# Bias-dependent access resistance in channel-length extraction

## Statement

Let transistors of different drawn gate length $L$ have, at gate overdrive $V>0$ and vanishing drain bias, the total resistance

$$R_{\text{total}}(L,V)=R_0+\frac{a}{V}+\frac{b\,(L-D)}{V},\qquad a>0,\; b>0. \tag{1}$$

The straight lines of $R_{\text{total}}$ against $L$, one for each overdrive, all pass through the point

$$L^*=D-\frac{a}{b},\qquad R^*=R_0, \tag{2}$$

and no two of them meet anywhere else.

Channel-length extraction reads the abscissa of this point as the length correction and its ordinate as the access resistance. Under (1) the true length correction is $D$ and the true access resistance is $R_0+a/V$. The reading therefore omits the gated access part $a/V$ and shifts the length correction by $-a/b$. The extracted channel length is

$$L-L^*=(L-D)+\frac{a}{b}, \tag{3}$$

which exceeds the gated length by $a/b$.

## Symbols and conventions

The device is a stack of identical nanosheets connected in parallel, with equal contacts. An undoped underlap lies beneath the inner spacer at each end of every sheet, between the gate edge and the doped source or drain.

- $L$ is the drawn gate length and $L_g=L-D$ is the length of sheet under the gate. A positive $D$ means that the gate is shorter than drawn.
- $V$ is the gate voltage minus the threshold voltage. The threshold is the same for all lengths.
- $R_0$ is the part of the resistance that depends on neither $V$ nor $L$: contacts, doped source and drain, and wiring.
- $a/V$ is the resistance of the two underlaps together. Their carriers are taken to be induced by the fringe field of the gate, in proportion to $V$.
- $b/V$ is the channel resistance per unit length. With total gated perimeter $W$ of the stack, mobility $\mu$ and gate capacitance per area $C$, the sheet charge is $CV$ and $b=1/(W\mu C)$.

"Access resistance" means everything in series with the sheet under the gate, so it includes the underlaps.

## First derivation: slopes and intercepts of two lines

This route takes (1) as the terminal law and carries out the extraction algebraically.

Choose two different overdrives $V_1$ and $V_2$, and write $u_i=1/V_i$. Sorting (1) by powers of $L$ gives the lines $R_i(L)=A_i+B_iL$ with

$$A_i=R_0+(a-bD)\,u_i,\qquad B_i=b\,u_i .$$

Since $b>0$ and $u_1\neq u_2$, the slopes differ. The two lines therefore meet in one point. Setting $A_1+B_1L=A_2+B_2L$ gives its abscissa, and inserting that into either line gives its ordinate:

$$L^*=-\frac{A_1-A_2}{B_1-B_2},\qquad R^*=\frac{A_2B_1-A_1B_2}{B_1-B_2}. \tag{4}$$

The differences needed are

$$A_1-A_2=(a-bD)(u_1-u_2),\qquad B_1-B_2=b\,(u_1-u_2).$$

Their ratio is free of the overdrives:

$$L^*=-\frac{a-bD}{b}=D-\frac{a}{b}.$$

For the ordinate, expand the numerator:

$$A_2B_1-A_1B_2=R_0b\,u_1+(a-bD)b\,u_1u_2-R_0b\,u_2-(a-bD)b\,u_1u_2 .$$

The two products $u_1u_2$ cancel and leave $R_0b(u_1-u_2)$. Division by $b(u_1-u_2)$ gives $R^*=R_0$.

Neither coordinate contains $V_1$ or $V_2$. Every pair of lines thus meets at the same point, and since two lines of different slope have a single intersection, there is no other. This proves (2).

## Second derivation: local conduction and bias sensitivity

This route starts inside the sheet. It obtains the resistance from current continuity, then asks at which length the resistance ceases to respond to the gate. No pair of lines is intersected.

**Voltage along the sheet.** Let $x$ run from the doped source to the doped drain. Describe the conduction at $x$ by the ratio $g(x)$ of the local conductance to that under the gate, both taken for the same short length $dx$. Then $g=1$ under the gate and $g>0$ in the underlaps. A reduced fringe charge and a different mobility in the underlap both enter through $g$.

At vanishing drain bias the charge at each point is set by $V$. Ohm's law for the slice $dx$, with $\phi$ the quasi-Fermi potential expressed as a voltage, reads

$$I=W\mu C V\,g(x)\,\frac{d\phi}{dx}.$$

The current $I$ is the same at every $x$. Solving for $d\phi/dx$ and integrating over the sheet between the doped regions gives the voltage

$$U_{\text{sheet}}=\frac{I}{W\mu CV}\int\frac{dx}{g(x)}=\frac{I\,b}{V}\,(L_g+\ell),\qquad \ell=\int_{\text{underlaps}}\frac{dx}{g(x)}. \tag{5}$$

The length $\ell$ is the electrical length of the underlaps: the length of gated sheet that has the same resistance. Adding the voltage $IR_0$ and dividing by $I$ gives

$$R_{\text{total}}=R_0+\frac{b\,(L-D+\ell)}{V}. \tag{6}$$

This has the form (1) with $a=b\ell$.

**Response to the gate.** At fixed $L$, differentiate (6):

$$\frac{\partial R_{\text{total}}}{\partial V}=-\frac{b\,(L-D+\ell)}{V^2}. \tag{7}$$

The derivative vanishes at $L^*=D-\ell$, and it does so for every $V$. Along the vertical $L=L^*$ the resistance is therefore independent of overdrive, so all lines pass through one point. At any other $L$ the derivative has one fixed sign for all $V>0$. The resistance is then strictly monotonic in $V$, two different overdrives give two different resistances, and no lines meet there.

**Height of the point.** For fixed $L$, the mathematical limit $V\to\infty$ of (6) is $R_0$. At $L^*$ the resistance does not change with $V$, so it equals its limit, and $R^*=R_0$.

With $\ell=a/b$ this is (2) again. Since $\ell>0$, the point lies at $L^*<D$, where $L_g$ would be negative. It is a point on the continued straight lines and corresponds to no device.

## What each route assumes

**First route.**

- The terminal law (1) holds, with the same $R_0$, $a$, $b$ and $D$ for all lengths and overdrives used.
- At least two different positive overdrives are available, and $b\neq0$.

Nothing is assumed about the mechanism of conduction or the place where $a/V$ arises. The algebra does not use the sign of $a$. The sign fixes the direction of the shift.

**Second route.**

- The drain bias is small enough for local ohmic conduction with a charge set by $V$.
- Underlaps, channel and constant part are in series, and the sheets of the stack are identical.
- The charge is proportional to the same $V$ at every point of channel and underlap, so that $g(x)$ does not depend on $V$.
- The mobilities do not depend on $V$, and the underlaps are the same for all $L$.
- The resistance is treated as a differentiable function of $V$.

In return, this route derives (1) and gives $a/b$ a geometrical meaning. The first route needs (1) as a premise, but applies to any mechanism that produces it.

## The underlap as an added length

Let $s$ be the length of each underlap. If $g=1$ throughout, (5) gives $\ell=2s$, and the extraction returns the full distance between the doped regions.

Now let the conductance fall with distance $y$ from the gate edge as $g=e^{-y/\lambda}$. Both underlaps together give

$$\ell=2\int_0^{s}e^{y/\lambda}\,dy=2\lambda\left(e^{s/\lambda}-1\right). \tag{8}$$

Because $e^z-1>z$ for $z>0$, this exceeds $2s$. It tends to $2s$ as $\lambda\to\infty$. In this model the extracted channel length is thus larger than the distance between the doped regions.

## What the crossing can and cannot tell

**A common crossing does not prove constant access resistance.** Let the access resistance be an unknown function $R_a(V)$, so that the lines are $R_a(V)+b(L-D)/V$. If they all pass through one point $(L^*,R^*)$, then

$$R_a(V)=R^*+\frac{b\,(D-L^*)}{V}.$$

A common point therefore requires an access resistance that is linear in $1/V$. Conversely, (2) shows that this form suffices. A constant access resistance is the special case $L^*=D$.

**The parameters $a$ and $D$ cannot be separated by these data.** Replace $D$ by $D+\eta$ and $a$ by $a+b\eta$. Then

$$a+b\eta+b(L-D-\eta)=a+b(L-D),$$

and (1) is unchanged for every $L$ and $V$. The lines determine $R_0$, $b$ and the combination $D-a/b$. If $D$ is known from an independent measurement of the gated length, the missing part follows from

$$a=b\,(D-L^*). \tag{9}$$

**Effect on the mobility.** The slope of a line is $b/V$, which contains no $a$. A mobility obtained from the slope, $\mu=1/(WCb)$, is therefore unaffected. Suppose instead that one device is evaluated by subtracting the extracted $R_0$ and using the true gated length. The apparent mobility is then

$$\mu_{\text{app}}=\frac{L_g}{WCV\,(R_{\text{total}}-R_0)}=\mu\,\frac{L_g}{L_g+a/b}. \tag{10}$$

It is lower than $\mu$ and falls as $L_g$ shrinks, although $\mu$ itself is the same at all lengths.

## Worked example

Consider a model stack of three sheets, each 30 nm wide and 5 nm thick, gated on all four sides. The perimeter is $W=$ 210 nm. The underlap length is $s=$ 5 nm per side, and the gate is $D=$ 2 nm shorter than drawn.

The following parameters are assumed: $\mu=$ 200 cm²/(V s), $C=$ 0.025 F/m², $R_0=$ 0.9 kΩ and decay length $\lambda=$ 8 nm. All results below belong to this model.

Equation (8) gives $\ell=$ 13.9 nm. The coefficients are $b=$ 9.52 Ω V/nm and $a=b\ell=$ 132 Ω V. The resistances at two drawn lengths, with the slopes and intercepts of the lines through them, are:

| $V$ (V) | $R_{\text{total}}$ at $L=$ 20 nm (kΩ) | $R_{\text{total}}$ at $L=$ 60 nm (kΩ) | Slope (Ω/nm) | Intercept (kΩ) |
|---|---|---|---|---|
| 0.3 | 1.91 | 3.18 | 31.7 | 1.28 |
| 0.45 | 1.57 | 2.42 | 21.2 | 1.15 |
| 0.6 | 1.41 | 2.04 | 15.9 | 1.09 |

Inserting the unrounded slopes and intercepts of the first two rows into (4) gives $L^*=$ −11.9 nm and $R^*=$ 0.900 kΩ. The third line passes through the same point.

The three lines meet at the height $R_0$, to the left of $L=D$, and at $L=D$ they still lie above $R_0$ by the gated access part $a/V$. Plotted is $R_{\text{total}}$ from (1) against drawn length for overdrives of 0.3 V, 0.45 V and 0.6 V, with $R_0=$ 0.9 kΩ, $D=$ 2 nm, $a=$ 132 Ω V and $b=$ 9.52 Ω V/nm held fixed. The parts of the lines to the left of $L=D$ are continuations that correspond to no device.

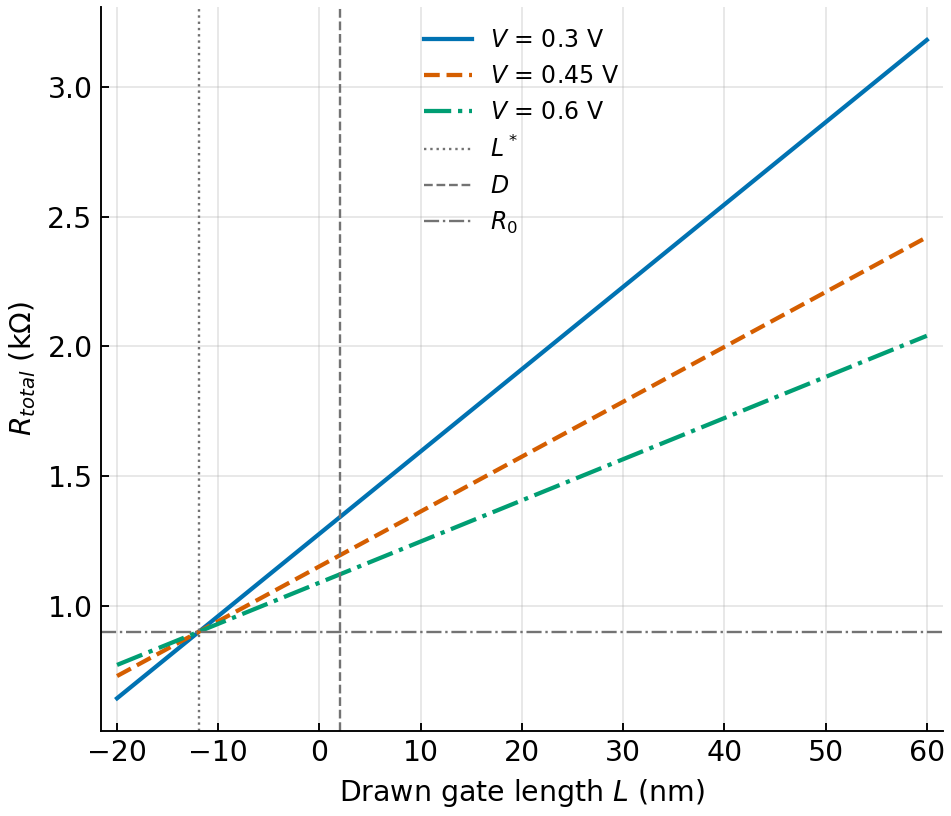

Read without regard to $a$, the crossing assigns the device of drawn length 20 nm a channel of 31.9 nm. Its gated length is 18 nm. At $V=$ 0.3 V the true access resistance is 1.34 kΩ, and the extraction misses 0.441 kΩ of it, a share of 32.9 %. The apparent mobility (10) of this device is 113 cm²/(V s).

With $D$ known, (9) returns $a=$ 132 Ω V and so restores the missing part.

## When the underlap has its own threshold

The common point depends on the same overdrive acting in channel and underlap. Let the underlap threshold be higher by $\delta>0$, so that the gated access part becomes $a/(V-\delta)$ with $V>\delta$. Equating the lines for $V_1$ and $V_2$ gives

$$\frac{b\,(L-D)}{a}\left(\frac1{V_1}-\frac1{V_2}\right)=-\left(\frac1{V_1-\delta}-\frac1{V_2-\delta}\right).$$

Both brackets contain the factor $V_2-V_1$. Cancelling it yields

$$L_{12}=D-\frac{a}{b}\,\frac{V_1V_2}{(V_1-\delta)(V_2-\delta)}. \tag{11}$$

Inserting this length into the first line, the gated terms add up to

$$\frac{a}{V_1-\delta}-\frac{a\,V_2}{(V_1-\delta)(V_2-\delta)}=-\frac{a\,\delta}{(V_1-\delta)(V_2-\delta)},$$

so the ordinate of the crossing is

$$R_{12}=R_0-\frac{a\,\delta}{(V_1-\delta)(V_2-\delta)}. \tag{12}$$

The crossing now depends on the pair of overdrives. It lies at a smaller length and a smaller resistance than (2), and it approaches (2) as both overdrives grow.

For an assumed $\delta=$ 0.05 V and the other parameters of the example, the overdrives 0.3 V and 0.45 V cross at −16.8 nm and 0.834 kΩ. The overdrives 0.45 V and 0.6 V cross at −15.0 nm and 0.870 kΩ. Under the other premises of the model, such a spread of crossings reveals the threshold difference. A single common crossing leaves $a$ hidden in the length correction.